# Segregation over a spectrum of site energies

## Statement and conventions

An alloy has grain interiors with solute fraction $x$, where $0<x<1$, and grain-boundary sites that differ in energy. The segregation energy $E$ of a boundary site is the energy change when a solute atom from the interior trades places with a solvent atom on that site. Negative $E$ favours segregation. The density $F(E)$ is normalised, $\int F\,dE=1$, and does not depend on temperature or coverage. Integrals without limits run from $-\infty$ to $\infty$. Further,

$$r=\frac{x}{1-x},\qquad \mu=kT\ln r,\qquad C(E)=\int_{-\infty}^{E}F(E')\,dE' .$$

The premises are equilibrium, one atom per site, an ideal solution in the interior, no interaction between solute atoms, and no change of vibrational free energy or volume on exchange. Then the boundary coverage is

$$\theta=\int\frac{F(E)\,dE}{1+\frac{1-x}{x}\,e^{E/kT}} .\tag{1}$$

For a Gaussian $F$ of mean $E_0$ and standard deviation $s$:

- **Dilute limit:** $\theta/x\to\exp\left[-\left(E_0-s^2/2kT\right)/kT\right]$ as $x\to0$ at fixed $T$.
- **Low temperature:** $\theta-C(\mu)\to0$ as $kT/s\to0$.
- **Apparent energy:** the single McLean energy that reproduces $\theta$ rises with coverage, from $E_0-s^2/2kT$ at $\theta\to0$ to $E_0+s^2/2kT$ at $\theta\to1$.

The problems below prove these statements in turn and apply them to Au in nanocrystalline Pt.

## Problem 1. Occupation of one class of sites

Boundary sites fall into classes $i$ with $N_i$ sites of energy $E_i$, and the interior has $N_b$ sites. All these numbers are large. Find the equilibrium occupation $\theta_i$ of each class, and from it the total coverage.

### Solution

**Result.**
$$\frac{\theta_i}{1-\theta_i}=\frac{x}{1-x}\,e^{-E_i/kT},\qquad \theta_i=\frac{1}{1+e^{(E_i-\mu)/kT}} .\tag{2}$$

**Proof.** Count energies from a solute atom in the interior. With Stirling's formula for the number of arrangements, the free energy is, up to a constant,

$$G=\sum_i N_i\theta_iE_i+kT\Big[N_b\,h(x)+\sum_iN_i\,h(\theta_i)\Big],\qquad h(p)=p\ln p+(1-p)\ln(1-p).$$

The number of solute atoms, $N_bx+\sum_iN_i\theta_i$, is fixed. Moving $dn$ solute atoms from the interior to class $i$ changes $x$ by $-dn/N_b$ and $\theta_i$ by $dn/N_i$. Since $h'(p)=\ln[p/(1-p)]$, stationarity requires

$$E_i+kT\ln\frac{\theta_i}{1-\theta_i}-kT\ln\frac{x}{1-x}=0,$$

which is (2). Because $h''(p)=1/[p(1-p)]>0$, while the energy and the constraint are linear, the stationary point is the unique minimum.

The total coverage is the average of $\theta_i$ with weights $N_i/\sum_jN_j$. For a continuous spectrum these weights become $F(E)\,dE$, which gives (1). Below, $f(E)=1/[1+e^{(E-\mu)/kT}]$ denotes the occupation at energy $E$, and $\langle\cdot\rangle$ an average over $F$, so that $\theta=\langle f\rangle$.

## Problem 2. Dilute enrichment for a Gaussian spectrum

Find the limit of $\theta/x$ for $x\to0$, bound the error at finite $x$, and find the mean energy of the occupied sites in this limit.

### Solution

**Result.**
$$\frac{\theta}{x}\to K=\exp\left[-\frac{E_0-s^2/2kT}{kT}\right],\qquad 0\le\frac{rK-\theta}{rK}\le r\exp\left[-\frac{E_0}{kT}+\frac{3s^2}{2(kT)^2}\right].\tag{3}$$

The occupied sites have mean energy $E_0-s^2/kT$.

**Proof.** Put $t=r\,e^{-E/kT}$, so that $f=t/(1+t)$. Then $t-f=t^2/(1+t)$ lies between $0$ and $t^2$. Averaging over $F$ gives

$$0\le r\langle e^{-E/kT}\rangle-\theta\le r^2\langle e^{-2E/kT}\rangle .$$

Completing the square in the Gaussian integral gives, for any real $\lambda$,

$$\langle e^{-\lambda E}\rangle=e^{-\lambda E_0+\lambda^2s^2/2}.$$

With $\lambda=1/kT$ this is $K$. With $\lambda=2/kT$ it is $\exp[-2E_0/kT+2s^2/(kT)^2]$. Dividing the second by the first gives the bound in (3). The bound vanishes with $r$, and $r/x\to1$, so $\theta/x\to K$.

In the limit the occupied sites are distributed as $F(E)e^{-E/kT}$. The completed square shows that this is a Gaussian of the same width $s$ centred at $E_0-s^2/kT$. The energy in the exponent of $K$ therefore lies halfway between the mean of all sites and the mean of the occupied ones.

## Problem 3. Low temperature and the filling front

Show that at low temperature the coverage of a Gaussian spectrum is the fraction of sites with energy below $\mu$, and bound the difference.

### Solution

**Result.**
$$\left|\theta-C(\mu)\right|\le\frac{\pi^2}{6\sqrt{2\pi e}}\left(\frac{kT}{s}\right)^2,\qquad C(\mu)=\frac12\left[1+\operatorname{erf}\frac{\mu-E_0}{s\sqrt2}\right].\tag{4}$$

**Proof.** Integrate $\theta=\int F f\,dE$ by parts. The boundary term $Cf$ vanishes at both ends, because $C\to0$ at $-\infty$ and $f\to0$ at $+\infty$. With $E=\mu+kTu$,

$$\theta=\int C(\mu+kTu)\,w(u)\,du,\qquad w(u)=\frac{1}{4\cosh^2(u/2)} .\tag{5}$$

The weight $w$ is even, has unit area, and has second moment $\int u^2w\,du=\pi^2/3$. Taylor's theorem gives

$$\left|C(\mu+kTu)-C(\mu)-kTu\,F(\mu)\right|\le\tfrac12(kTu)^2\max|F'| .$$

The linear term drops out of (5) by symmetry, so $|\theta-C(\mu)|\le\frac{\pi^2}{6}(kT)^2\max|F'|$. For the Gaussian, with $z=(E-E_0)/s$,

$$|F'|=\frac{|z|\,e^{-z^2/2}}{s^2\sqrt{2\pi}},$$

which is largest at $|z|=1$, where it equals $1/(s^2\sqrt{2\pi e})$. This proves (4).

The front $\mu=kT\ln r$ itself moves with temperature. At fixed $x$ it tends to zero as $T\to0$, and the coverage tends to $C(0)$, the fraction of sites with negative segregation energy.

## Problem 4. The apparent McLean energy

Define $E_{\rm app}$ as the single energy that gives the same coverage at the same $x$ and $T$:

$$\frac{\theta}{1-\theta}=\frac{x}{1-x}\,e^{-E_{\rm app}/kT},\qquad E_{\rm app}=\mu-kT\ln\frac{\theta}{1-\theta}.\tag{6}$$

Show that it rises with coverage at fixed temperature, and find its limits for the Gaussian.

### Solution

**Result.** For any spectrum containing more than one energy,

$$\frac{dE_{\rm app}}{d\mu}=\frac{\langle f^2\rangle-\langle f\rangle^2}{\theta(1-\theta)}>0,\qquad \frac{d\theta}{d\mu}>0 .\tag{7}$$

For the Gaussian, $E_{\rm app}$ runs from $E_0-s^2/2kT$ at $\theta\to0$ through $E_0$ at $\theta=\frac12$ to $E_0+s^2/2kT$ at $\theta\to1$.

**Proof.** From $\partial f/\partial\mu=f(1-f)/kT$ follows

$$\frac{d\theta}{d\mu}=\frac{\langle f\rangle-\langle f^2\rangle}{kT},$$

which is positive because $0<f<1$. Differentiating (6),

$$\frac{dE_{\rm app}}{d\mu}=1-\frac{kT}{\theta(1-\theta)}\frac{d\theta}{d\mu}
=\frac{\theta-\theta^2-\langle f\rangle+\langle f^2\rangle}{\theta(1-\theta)} .$$

Since $\theta=\langle f\rangle$, this is (7). The numerator is the variance of the occupation over the sites. It is positive because $f$ is strictly monotonic in $E$ and the spectrum holds more than one energy. Both $\theta$ and $E_{\rm app}$ rise with $\mu$, so $E_{\rm app}$ rises with $\theta$.

*Low coverage.* By (3), $\theta/r\to K$, so $E_{\rm app}\to-kT\ln K=E_0-s^2/2kT$.

*Half coverage.* At $\mu=E_0$ the occupations at $E_0+\epsilon$ and $E_0-\epsilon$ add to one. The Gaussian weights them equally, so $\theta=\frac12$. The logarithm in (6) vanishes and $E_{\rm app}=E_0$.

*High coverage.* The solvent fraction on the boundary is $1-\theta=\langle1/[1+e^{(\mu-E)/kT}]\rangle$. This is the coverage integral with the signs of $E$ and $\mu$ reversed. Problem 2 then gives $r(1-\theta)\to\exp[E_0/kT+s^2/2(kT)^2]$ as $r\to\infty$, and (6) gives $E_{\rm app}\to E_0+s^2/2kT$.

*Low temperature at fixed coverage.* By (4), $C(\mu)\to\theta$ as $T\to0$, and the logarithmic term in (6) vanishes. Hence $E_{\rm app}$ tends to the energy below which a fraction $\theta$ of the sites lies. The rise of the apparent energy then traces the filling of the spectrum from its lowest energies upwards.

## Problem 5. Au in nanocrystalline Pt

A nanocrystalline Pt film contains Au as solute. Model its grains as cubes of edge $d=$ 12 nm with boundary layers of assumed thickness $\delta=$ 1 nm, each shared equally by two grains. Interior and boundary have equal site densities. The spectrum is an assumed Gaussian with $E_0=$ −0.10 eV and $s=$ 0.10 eV. All numerical results are those of this model.

(a) At 700 K, find the boundary coverage, the total Au fraction and the apparent energy for interior fractions $x$ of 0.0001, 0.005 and 0.04.

(b) Fit a single McLean energy at the lowest $x$ and use it at the highest. Compare the coverages.

(c) At 400 K and $x=$ 0.02, compare the coverage with the cumulative $C(\mu)$.

### Solution

**Result.** At 700 K:

| Interior $x$ | Boundary $\theta$ | Total Au fraction | $E_{\rm app}$ (eV) |
|---|---|---|---|
| 0.0001 | 0.00202 | 5.41 × 10⁻⁴ | −0.181 |
| 0.005 | 0.0673 | 0.0193 | −0.161 |
| 0.04 | 0.262 | 0.0909 | −0.129 |

The fitted single energy predicts a coverage of 0.457 at the highest $x$, above the 0.262 of the full spectrum. At 400 K the coverage is 0.385, and the cumulative gives 0.366.

**Derivation.** (a) Each cube loses a layer $\delta/2$ on every face, so its interior has edge $d-\delta$. The boundary holds the fraction

$$\phi=1-\left(1-\frac{\delta}{d}\right)^3$$

of all sites, here 0.230. Conservation of Au gives the total fraction

$$c_{\rm tot}=(1-\phi)\,x+\phi\,\theta(x).$$

With $z=(E-E_0)/s$, the coverage integral (1) becomes

$$\theta=\frac{1}{\sqrt{2\pi}}\int\frac{r\,e^{-z^2/2}\,dz}{r+e^{(E_0+sz)/kT}} .$$

Its numerical value at each $x$ gives the table, with $E_{\rm app}$ from (6). Since $\theta$ rises with $x$, so does $c_{\rm tot}$, and each total composition belongs to one interior fraction.

At the lowest $x$ the enrichment $\theta/x$ is 20.2, against the dilute limit $K=$ 20.7. Equation (3) bounds the relative difference between $\theta$ and $rK$ by 0.032. The apparent energy there lies near its lower limit $E_0-s^2/2kT=$ −0.183 eV. It becomes less negative down the table, as (7) requires.

(b) A single energy $E_{\rm fit}$ gives

$$\theta_{\rm fit}=\frac{r}{r+e^{E_{\rm fit}/kT}} .$$

Take $E_{\rm fit}=$ −0.181 eV from the first row and $r$ from the last. The result is 0.457. It exceeds the coverage of the spectrum because the fit assigns to every site the apparent energy of the dilute alloy, whereas by (7) the apparent energy has risen at the higher $x$.

The interior fraction $x$ is varied in the figure, which shows $\theta$ and $\theta_{\rm fit}$ at 700 K for $E_0=$ −0.10 eV and $s=$ 0.10 eV, with $E_{\rm fit}$ held at its value from the first row. The two coverages coincide at the lowest $x$ and separate as $x$ rises, with the single energy always giving the higher one.

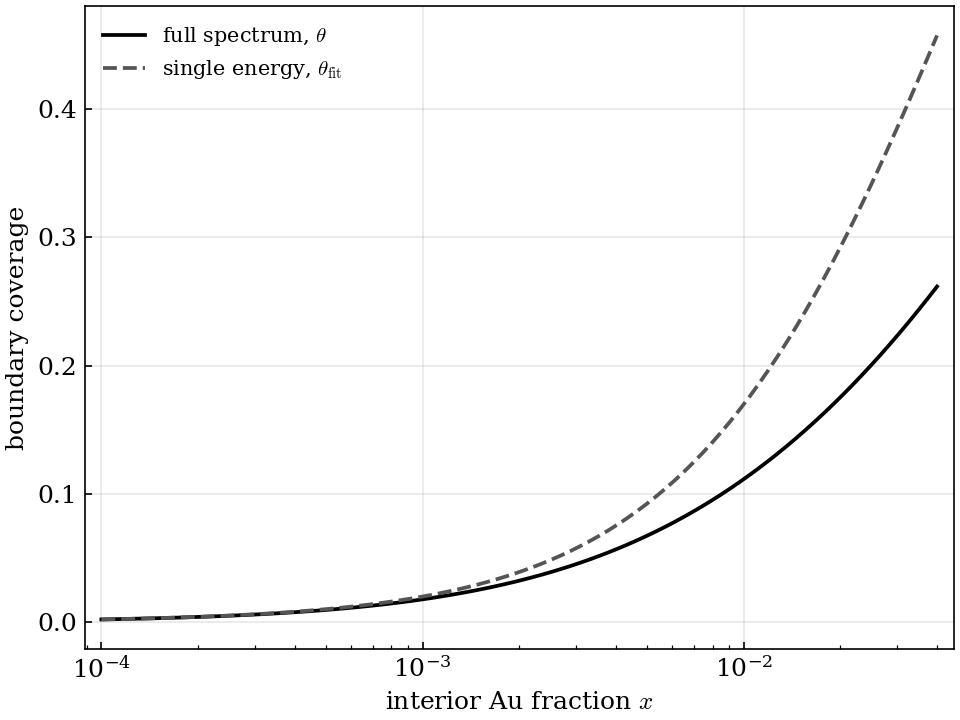

(c) The filling front lies at $\mu=kT\ln r=$ −0.134 eV. Equation (4) gives $C(\mu)=$ 0.366, and the coverage integral gives $\theta=$ 0.385. Their difference is 0.019, within the bound of 0.047 from (4).